**Surface recombination under a fixed dielectric charge**

A dielectric film on p-type silicon carries a fixed negative charge −Q per area, with Q > 0. The charge draws holes to the interface and keeps electrons away from it. The problems below derive the resulting surface recombination velocity and apply it to a cooled sensor.

Conventions and premises. The coordinate x runs from the interface (x = 0) into the silicon, which has permittivity ε (the absolute value, not the relative one), temperature T and fully ionised acceptor density N. The elementary charge is q, and k is Boltzmann's constant. The electrostatic potential φ vanishes deep in the silicon, and u = −qφ/(kT) is the reduced hole accumulation potential. There is no gate and no field outside the structure, so the silicon holds the charge +Q per area. Any charge in interface traps is constant and counted in −Q. Electrons are too few to contribute to the space charge. Injection is low: the excess carriers leave the hole density and the potential at their equilibrium values. The subscript s marks values at x = 0.

**Problem 1. Charge and surface potential**

For nondegenerate holes, p = N exp(u), find the relation between Q and uₛ.

*Solution.* Poisson's equation φ″ = −q(p − N)/ε becomes

u″ = (eᵘ − 1)/L², with L² = εkT/(q²N).

Multiply by u′ and integrate from the neutral interior, where u = u′ = 0:

u′² = (2/L²)(eᵘ − 1 − u).

In accumulation u falls with x, so u′ < 0. The charge in the silicon is

Q = ∫₀^∞ q(p − N) dx = qNL² ∫₀^∞ u″ dx = −qNL² u′(0).

Squaring this and using q²N²L² = εkTN gives

Q² = 2εkTN (exp(uₛ) − 1 − uₛ).

**Problem 2. Strong accumulation**

Find the surface hole density for strong accumulation, and the depth within which half of the accumulated charge lies.

*Solution.* Define a = Q²/(2εkTN). Problem 1 then reads

pₛ/N = exp(uₛ) = a + 1 + uₛ.

Since exp(uₛ)/(exp(uₛ) − 1 − uₛ) tends to 1 for large uₛ, the limit of strong accumulation is

pₛ = Q²/(2εkT).

The doping has dropped out. Equivalently, the hole pressure kTpₛ balances the electrostatic stress Q²/(2ε).

In the same limit N is dropped beside p, and Poisson's equation becomes (ln p)″ = q²p/(εkT). Its solution with the required surface density and total charge is

p(x) = pₛ/(1 + x/λ)², with λ = 2εkT/(qQ).

Indeed (ln p)″ = (2/λ²)/(1 + x/λ)², and q²pₛ/(εkT) = 2/λ². The total charge is qpₛλ = Q. The part between 0 and λ is qpₛλ/2, so half of the charge lies within λ.

**Problem 3. Capture at the interface**

Interface traps at one energy level recombine carriers at the Shockley–Read–Hall rate per area

U = (nₛpₛ − nᵢ²)/[(nₛ + n₁)/Sₚ + (pₛ + p₁)/Sₙ].

Here Sₙ and Sₚ are the electron and hole capture velocities of the interface, n₁ and p₁ are the densities for a Fermi level at the trap level, and nᵢ is the intrinsic density. Reduce U for a hole-rich surface.

*Solution.* In equilibrium nₛ₀pₛ = nᵢ². At low injection pₛ keeps its equilibrium value, so with nₛ = nₛ₀ + Δnₛ the numerator is pₛΔnₛ. Division by pₛ/Sₙ gives

U = SₙΔnₛ/(1 + θ), θ = p₁/pₛ + Sₙ(nₛ + n₁)/(Sₚpₛ).

For θ ≪ 1,

U = SₙΔnₛ.

The holes are then abundant enough that electron capture sets the rate.

**Problem 4. The effective surface velocity**

Electrons have a constant diffusion coefficient D and obey the Einstein relation. In steady state, with no generation or recombination inside the accumulation layer, a flux Γ per area reaches the interface. Beyond the layer the excess density is the straight line Δn_b + Γx/D, which defines Δn_b by extrapolation to x = 0. Find S_eff = Γ/Δn_b.

*Solution.* Drift and diffusion together give the flux towards the interface:

Γ = D(Δn′ + Δn u′) = D e⁻ᵘ (Δn eᵘ)′.

Hence (Δn eᵘ)′ = Γeᵘ/D. Integrate from 0 to a point x where u has decayed to zero, and split eᵘ into 1 + (eᵘ − 1):

Δn(x) = Δnₛ exp(uₛ) + (Γ/D)[x + ∫₀ˣ (eᵘ − 1) dx′].

The remaining integral is Q/(qN), because q(p − N) = qN(eᵘ − 1). Comparison with the straight line gives

Δn_b = Δnₛ exp(uₛ) + ΓQ/(qND).

Insert Γ = SₙΔnₛ from Problem 3 and divide by Γ:

1/S_eff = exp(uₛ)/Sₙ + Q/(qND).

The two terms are resistances in series: capture from a depleted electron population, and transport against the repelling field. In strong accumulation exp(uₛ) = Q²/(2εkTN), and therefore

1/S_eff = [Q²/(2εkTNSₙ)] (1 + Sₙλ/D).

When Sₙλ/D ≪ 1, the inverse-square law follows:

**S_eff = 2εkTNSₙ/Q².**

**Problem 5. The upper limit on the charge**

Let the holes have a parabolic band with effective density of states N_v, so that p = N_vF₁/₂(η) with η = u + ln(N/N_v) and N ≪ N_v. The Fermi–Dirac integrals F_j carry the factor 1/Γ(j + 1), in which Γ is the gamma function. Traps remain almost empty of electrons, so the capture rate SₙΔnₛ is kept. Find the first correction to the inverse-square law from degeneracy.

*Solution.* With this normalisation dF₃/₂/dη = F₁/₂. The integration of Problem 1, again with N dropped beside p, yields

Q² = 2εkTN_vF₃/₂(ηₛ).

Write y = exp(ηₛ) and b = Q²/(2εkTN_v). For small y, F₃/₂ = y − y²/2^(5/2) + …, and inversion gives

y = b[1 + b/2^(5/2) + O(b²)].

The electrons are nondegenerate, so their density is still lowered by exp(−uₛ) = N/(N_vy). With the transport term dropped,

S_eff = SₙN/(N_vy) = (2εkTNSₙ/Q²)/[1 + b/2^(5/2) + O(b²)].

The first correction lowers S_eff. The charge window of the inverse-square law is thus

N ≪ Q²/(2εkT) ≪ N_v.

The left inequality secures strong accumulation, and the right one secures nondegenerate holes.

**Problem 6. Aluminium oxide on a sensor at 230 K**

A model pixel of p-type silicon is covered by an aluminium oxide film. The following parameters are assumed:

- relative permittivity of the silicon 11.7, doping N = 10¹⁵ cm⁻³ and N_v = 2 × 10¹⁹ cm⁻³
- negative film charge Q/q = 5 × 10¹¹ cm⁻²
- capture velocities Sₙ = 1000 cm/s and Sₚ = 100 cm/s
- trap densities n₁ = p₁ = 10¹⁰ cm⁻³
- electron diffusion coefficient D = 30 cm²/s
- excess density Δn_b = 10¹¹ cm⁻³

(a) Find S_eff and check the premises. (b) Electrons are generated in the plane x_g = 1000 nm and collected perfectly at W = 5000 nm, where Δn = 0. There is no bulk recombination, and the silicon between these planes is neutral. Find the fraction lost to the interface with and without the film charge.

*Solution (a).* The strong-accumulation formula gives pₛ = 9.75 × 10¹⁷ cm⁻³, hence a = 975 and

S_eff = Sₙ/a = 1.03 cm/s.

The premises are checked one by one:

- Finite accumulation: the root of exp(uₛ) − 1 − uₛ = a is uₛ = 6.89. The relative correction to 1/S_eff is (1 + uₛ)/a = 0.00809.
- Transport: λ = 5.13 nm, and Sₙλ/D = 1.7 × 10⁻⁵.
- Trap occupation: θ = 1.1 × 10⁻⁷.
- Degeneracy: b = 0.0488. Solving Q² = 2εkTN_vF₃/₂(ηₛ) numerically multiplies the inverse-square result by 0.9915.
- Injection: Δn_b/N = 1.0 × 10⁻⁴.

The series formula of Problem 4, with the root uₛ, gives S_eff = 1.02 cm/s. This agrees with the inverse-square law within one percent. Halving the film charge raises the series result by a factor 3.93, against the factor 4 of the law.

Towards small film charge the series result levels off near Sₙ, whereas the inverse-square law crosses Sₙ at Q/q = 1.6 × 10¹⁰ cm⁻² and keeps rising; at large charge the two curves merge. Plotted is S_eff from both formulas against Q/q, with T = 230 K, N = 10¹⁵ cm⁻³, Sₙ = 1000 cm/s, D = 30 cm²/s and a relative permittivity of 11.7 held fixed.

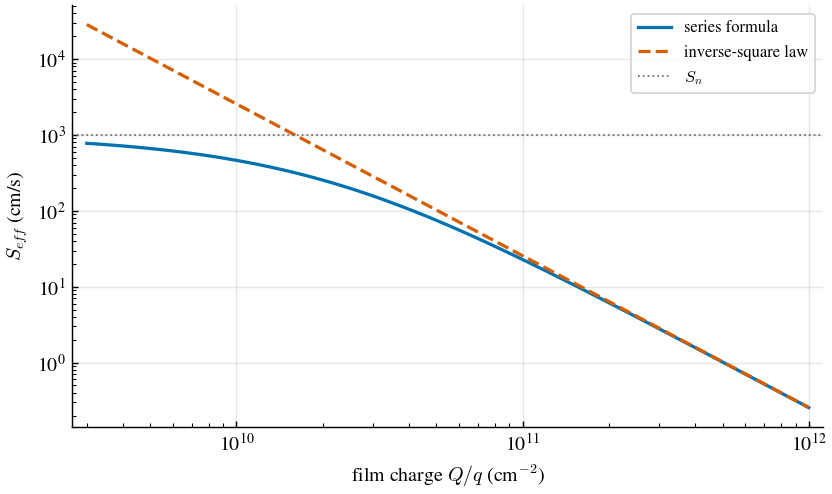

At fixed Q, N, ε and Sₙ the law is proportional to T. Cooling the model from 300 K to 230 K therefore multiplies S_eff by 0.767.

*Solution (b).* Let Δn_g be the excess density at x_g. The flux to the interface is Δn_g/(1/S_eff + x_g/D), and the flux to the collector is DΔn_g/(W − x_g). The lost fraction is the first divided by the sum of both:

f = (W − x_g)/(W + D/S_eff).

The length L of Problem 1 is 113 nm, less than a fifth of x_g, which supports the neutral treatment beyond x_g.

With the film charge, the series value of S_eff gives f = 1.36 × 10⁻⁵. Without it, Q = 0 and uₛ = 0, so the series formula gives S_eff = Sₙ. The trap correction at this flat-band surface, evaluated with the same excess density, is θ = 0.0011. The lost fraction is then f = 0.0131.

In this model the film charge lowers the loss by a factor 967. Both fractions have the same numerator, so this factor is the ratio of the two values of W + D/S_eff.